\section*{Appendix: The one-third rule for the voltage-fall overlap loss}

An n-channel MOSFET turns on a clamped inductive load from a supply of voltage $V$. The drain--source voltage is $v(t)$. Its fall begins at $t=0$ with $v=V$, after the drain current has risen to the load current $I$, and lasts a time $T$. The overlap loss is defined as the energy delivered through the drain and source terminals during the fall,
\begin{equation}
E=\int_0^T I\,v(t)\,dt .
\label{eq:def}
\end{equation}
The charge on the drain side of the gate--drain (Miller) capacitance is $Q$, and its value at $v=V$ is $Q_{gd}$. The capacitance is the differential one, $C_{gd}=dQ/dv$, and $q$ is the elementary charge. The premises are the following.

\begin{enumerate}
\item[(i)] The load current is constant, the freewheeling diode is ideal and has no capacitance, and there is no stray inductance. The drain terminal therefore carries $I$ throughout the fall.
\item[(ii)] During the fall the gate--source voltage $v_{gs}$ stays at a plateau value $V_p$, and the current into the gate has a constant value $I_g>0$.
\item[(iii)] $Q$ is the donor charge of a planar depletion layer of area $A$ under the gate. The drift region has permittivity $\varepsilon$ and a uniform density $N$ of fully ionised donors. The layer follows the voltage quasi-statically, holds no mobile or inversion charge, and is thinner than the drift region.
\item[(iv)] The whole of $v$ drops across this layer: the oxide voltage and the offset due to the gate potential are set to zero. Problem 6 lifts this premise.
\end{enumerate}

\subsection*{Problem 1. The depletion-type Miller capacitance}

Find $Q(v)$ and $C_{gd}(v)$, and express $Q_{gd}$ through the capacitance at the supply voltage.

\paragraph{Solution.}
Let the layer extend from $x=0$ to its edge at $x=w$, where the field vanishes. By Gauss's law the field has magnitude $qN(w-x)/\varepsilon$, and integration across the layer gives
\begin{equation}
v=\frac{qNw^2}{2\varepsilon},\qquad w=\sqrt{\frac{2\varepsilon v}{qN}} .
\label{eq:width}
\end{equation}
The donor charge is $Q=qNAw$, so that
\begin{equation}
Q=2\beta\sqrt{v},\qquad C_{gd}=\frac{\beta}{\sqrt{v}}=\frac{\varepsilon A}{w},\qquad \beta=A\sqrt{\frac{q\varepsilon N}{2}} .
\label{eq:charge}
\end{equation}
The capacitance diverges as $v\to0$, but its integral from $0$ to $V$ is finite:
\begin{equation}
Q_{gd}=2\beta\sqrt{V}=2\cdot C_{gd}(V)\cdot V .
\label{eq:qgd}
\end{equation}

\subsection*{Problem 2. The voltage waveform}

Find the fall time $T$, the waveform $v(t)$ and its steepest slope.

\paragraph{Solution.}
The gate electrode carries the charge $-Q$ facing the drain, together with the charge of the gate--source capacitance $C_{gs}$. The gate current is therefore $C_{gs}\,dv_{gs}/dt-dQ/dt$. The first term vanishes by premise (ii), which leaves
\begin{equation}
\frac{dQ}{dt}=-I_g,\qquad Q(t)=Q_{gd}\left(1-\frac{t}{T}\right),\qquad T=\frac{Q_{gd}}{I_g} .
\label{eq:ramp}
\end{equation}
The charge falls linearly in time, whatever the form of $C_{gd}(v)$. Equations~\eqref{eq:charge} and \eqref{eq:qgd} give $v/V=(Q/Q_{gd})^2$, and hence
\begin{equation}
v(t)=V\left(1-\frac{t}{T}\right)^2,\qquad 0\le t\le T .
\label{eq:wave}
\end{equation}
The magnitude of the slope is largest at $t=0$, where it equals $I_g/C_{gd}(V)$, twice its mean value $V/T$. It decreases linearly to zero at $t=T$.

\subsection*{Problem 3. The one-third rule}

Calculate the overlap loss and the share of it that accrues in the first half of the fall.

\paragraph{Solution.}
With the waveform \eqref{eq:wave}, the energy delivered up to the time $t$ is
\begin{equation}
\int_0^t I\,V\left(1-\frac{t'}{T}\right)^2dt'=\frac{IVT}{3}\left[1-\left(1-\frac{t}{T}\right)^3\right].
\label{eq:partial}
\end{equation}
Setting $t=T$ gives the one-third rule, valid under premises (i)--(iv):
\begin{equation}
\boxed{E=\frac{1}{3}\,IVT,\qquad T=\frac{Q_{gd}}{I_g}}
\label{eq:third}
\end{equation}
At $t=T/2$ the voltage is down to $V/4$, and $7/8$ of $E$ has been delivered. Since $Q_{gd}\propto V^{1/2}$, the loss at fixed $I$ and $I_g$ grows as $V^{3/2}$.

\subsection*{Problem 4. Other capacitance laws}

Express $E$ for any monotonic relation between $v$ and $Q$. Evaluate the factor $\kappa=E/(IVT)$ for $C_{gd}=b\,v^{-m}$, with constant $b$ and $0\le m<1$. Then find the error made by replacing the depletion capacitance with a constant.

\paragraph{Solution.}
Equation~\eqref{eq:ramp} allows the substitution $dt=-dQ/I_g$ in Eq.~\eqref{eq:def}:
\begin{equation}
E=\frac{I}{I_g}\,W_{gd},\qquad W_{gd}=\int_0^{Q_{gd}}v\,dQ,\qquad \kappa=\frac{W_{gd}}{Q_{gd}V} .
\label{eq:general}
\end{equation}
When $v$ is the voltage across the capacitance, $W_{gd}$ is the energy stored in it at $v=V$. For the power law, $dQ=b\,v^{-m}dv$ gives $Q_{gd}=bV^{1-m}/(1-m)$ and $W_{gd}=bV^{2-m}/(2-m)$, so that
\begin{equation}
\kappa=\frac{1-m}{2-m} .
\label{eq:power}
\end{equation}
The case $m=1/2$ returns Eq.~\eqref{eq:third}, with $W_{gd}=Q_{gd}V/3$. The case $m=0$ is a constant capacitance, for which the voltage falls linearly and $E=IVT/2$.

A constant capacitance $Q_{gd}/V$ reproduces the charge and the fall time of the depletion layer, but its loss $IVT/2$ is $3/2$ times that of Eq.~\eqref{eq:third}. A constant capacitance $C_{gd}(V)$ holds half the charge, by Eq.~\eqref{eq:qgd}. Its fall lasts $T/2$, and its loss $IVT/4$ is $3/4$ of that of Eq.~\eqref{eq:third}. The constant that reproduces the loss is the one that stores the same energy, $\tfrac{2}{V^2}W_{gd}=\tfrac{4}{3}C_{gd}(V)$.

\subsection*{Problem 5. The plateau under a resistive gate drive}

A source of voltage $V_G$ drives the gate through a resistance $R_g$. Assume that throughout the fall the channel current is $i_{ch}=g_m(v_{gs}-V_{th})$, with constant transconductance $g_m$ and threshold $V_{th}$. Let the drain--source capacitance be a depletion layer of area $rA$ that also obeys Eq.~\eqref{eq:width}, so that it holds the charge $rQ$. Show that a constant plateau solves the circuit equations, and find $I_g$ and the heat released in the channel.

\paragraph{Solution.}
The current balance at the drain is $I=i_{ch}+(1+r)\,dQ/dt$. With Eq.~\eqref{eq:ramp} it becomes
\begin{equation}
i_{ch}=I+(1+r)I_g .
\label{eq:channel}
\end{equation}
A constant gate current thus requires a constant channel current. This fixes a constant $v_{gs}$, which in turn draws a constant current through $R_g$. Premise (ii) is therefore consistent with the circuit for a fall that starts on the plateau. Solving $V_p=V_{th}+i_{ch}/g_m$ together with $V_p=V_G-R_gI_g$ gives
\begin{equation}
I_g=\frac{V_G-V_{th}-I/g_m}{R_g+(1+r)/g_m},
\label{eq:gate}
\end{equation}
which is positive for $V_G>V_{th}+I/g_m$. The channel heat is the integral of $i_{ch}v$ over the fall:
\begin{equation}
E_{ch}=\frac{1}{3}\,i_{ch}VT=\frac{1}{3}\,IVT+\frac{1+r}{3}\,Q_{gd}V .
\label{eq:heat}
\end{equation}
The last term equals $(1+r)W_{gd}$, the energy initially stored in the two depletion layers. It adds to the overlap loss and is independent of $I_g$.

\subsection*{Problem 6. Oxide voltage and gate offset}

Drop premise (iv) and keep (i)--(iii). An oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$ lies in series with the depletion layer, with capacitance $C_{ox}=\varepsilon_{ox}A/t_{ox}$. The layer vanishes at the drain voltage $V_0=V_p-V_{FB}$, where $V_{FB}$ is the gate-to-drain flat-band voltage and $0\le V_0<V$. Find the overlap loss for the fall from $V$ to $V_0$.

\paragraph{Solution.}
The offset, the oxide voltage and the depletion voltage add:
\begin{equation}
v=V_0+\frac{Q}{C_{ox}}+\frac{Q^2}{4\beta^2} .
\label{eq:series}
\end{equation}
The initial charge $Q_1$ is the positive root of this equation at $v=V$,
\begin{equation}
Q_1=2\beta^2\left[\sqrt{\frac{1}{C_{ox}^2}+\frac{V-V_0}{\beta^2}}-\frac{1}{C_{ox}}\right],
\label{eq:qone}
\end{equation}
and the fall lasts $T_1=Q_1/I_g$. Write $V_{ox}=Q_1/C_{ox}$ and $V_s=Q_1^2/(4\beta^2)$ for the initial oxide and depletion voltages. Integrating Eq.~\eqref{eq:series} from $0$ to $Q_1$, as in Eq.~\eqref{eq:general}, gives $E_1=IT_1(V_0+V_{ox}/2+V_s/3)$. Eliminating $V_s=V-V_0-V_{ox}$ yields
\begin{equation}
E_1=\kappa_1\,IVT_1,\qquad \kappa_1=\frac{1}{3}+\frac{1}{6}\frac{V_{ox}}{V}+\frac{2}{3}\frac{V_0}{V} .
\label{eq:corrected}
\end{equation}
The factor tends to $1/3$ as $V_{ox}/V$ and $V_0/V$ tend to zero.

\subsection*{Problem 7. A 1200 V SiC MOSFET at 800 V and 30 A}

A SiC MOSFET rated at $1200\,\mathrm{V}$ turns on $I=30\,\mathrm{A}$ from $V=800\,\mathrm{V}$. Represent it by a model whose parameters are all assumed, so that the results are those of the model:
\begin{itemize}
\item drift region: $\varepsilon=10\,\varepsilon_0$, $N=1.0 \times 10^{16}\,\mathrm{cm^{-3}}$, thickness $12\,\mu\mathrm{m}$;
\item areas: $A=2\,\mathrm{mm^2}$, $r=4$;
\item channel: $V_{th}=3\,\mathrm{V}$, $g_m=10\,\mathrm{A/V}$;
\item drive: $V_G=15\,\mathrm{V}$, $R_g=10\,\Omega$, switching frequency $f=50\,\mathrm{kHz}$;
\item oxide: $\varepsilon_{ox}=4\,\varepsilon_0$, $t_{ox}=50\,\mathrm{nm}$, and zero flat-band voltage.
\end{itemize}
Here $\varepsilon_0$ is the vacuum permittivity. Find the overlap loss, the channel heat and the correction of Problem 6, and compare the loss with that of a linear fall of equal duration.

\paragraph{Solution.}
By Eq.~\eqref{eq:width} the depletion layer is $9.40\,\mu\mathrm{m}$ wide at the supply voltage and $11.5\,\mu\mathrm{m}$ wide at the rated voltage. Both widths are smaller than the drift thickness, as premise (iii) requires. Equations~\eqref{eq:charge} and \eqref{eq:qgd} give $C_{gd}(V)=18.8\,\mathrm{pF}$ and $Q_{gd}=30.1\,\mathrm{nC}$.

Equation~\eqref{eq:gate} gives $I_g=0.857\,\mathrm{A}$, on a plateau at $V_p=6.43\,\mathrm{V}$. The fall lasts $T=35.2\,\mathrm{ns}$ and starts with a slope of magnitude $45.5\,\mathrm{V/ns}$. The overlap loss is
\begin{equation}
E=\frac{1}{3}\,IVT=281\,\mu\mathrm{J} .
\label{eq:result}
\end{equation}
The channel carries $34.3\,\mathrm{A}$. It also dissipates the stored energy of $40.2\,\mu\mathrm{J}$, so Eq.~\eqref{eq:heat} gives $E_{ch}=321\,\mu\mathrm{J}$.

With $V_p$ and $I_g$ held at the same values, the oxide and the offset enter through $C_{ox}=1.42\,\mathrm{nF}$ and $V_0=V_p$. Equations~\eqref{eq:qone} and \eqref{eq:corrected} give $Q_1=29.6\,\mathrm{nC}$, $V_{ox}=20.9\,\mathrm{V}$, $\kappa_1=0.343$ and $E_1=284\,\mu\mathrm{J}$. This exceeds the value in Eq.~\eqref{eq:result} by $1.1\,\%$.

A linear fall of duration $T$ would give $IVT/2=422\,\mu\mathrm{J}$, an excess of one half. With one turn-on per period, the voltage-fall overlap power of the model is $fE=14.1\,\mathrm{W}$ by the one-third rule, against $21.1\,\mathrm{W}$ for the linear fall.

The plot below shows $v(t)$ for the depletion layer, for the two constant capacitances of Problem 4 and for the corrected model of Problem 6, all at $V=800\,\mathrm{V}$ and $I_g=0.857\,\mathrm{A}$, with time in units of $T=35.2\,\mathrm{ns}$. The loss is proportional to the area under each curve during its fall: the parabola lies below the linear fall of equal duration and above its own initial tangent, which is the fall for the constant $C_{gd}(V)$. The oxide and the offset barely shift the parabola, ending the fall at $V_0=6.43\,\mathrm{V}$ after $T_1=34.5\,\mathrm{ns}$.

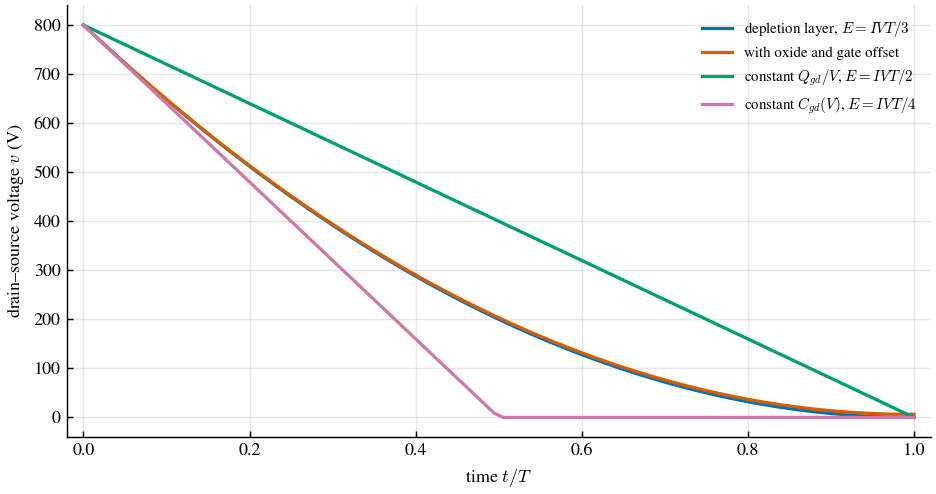

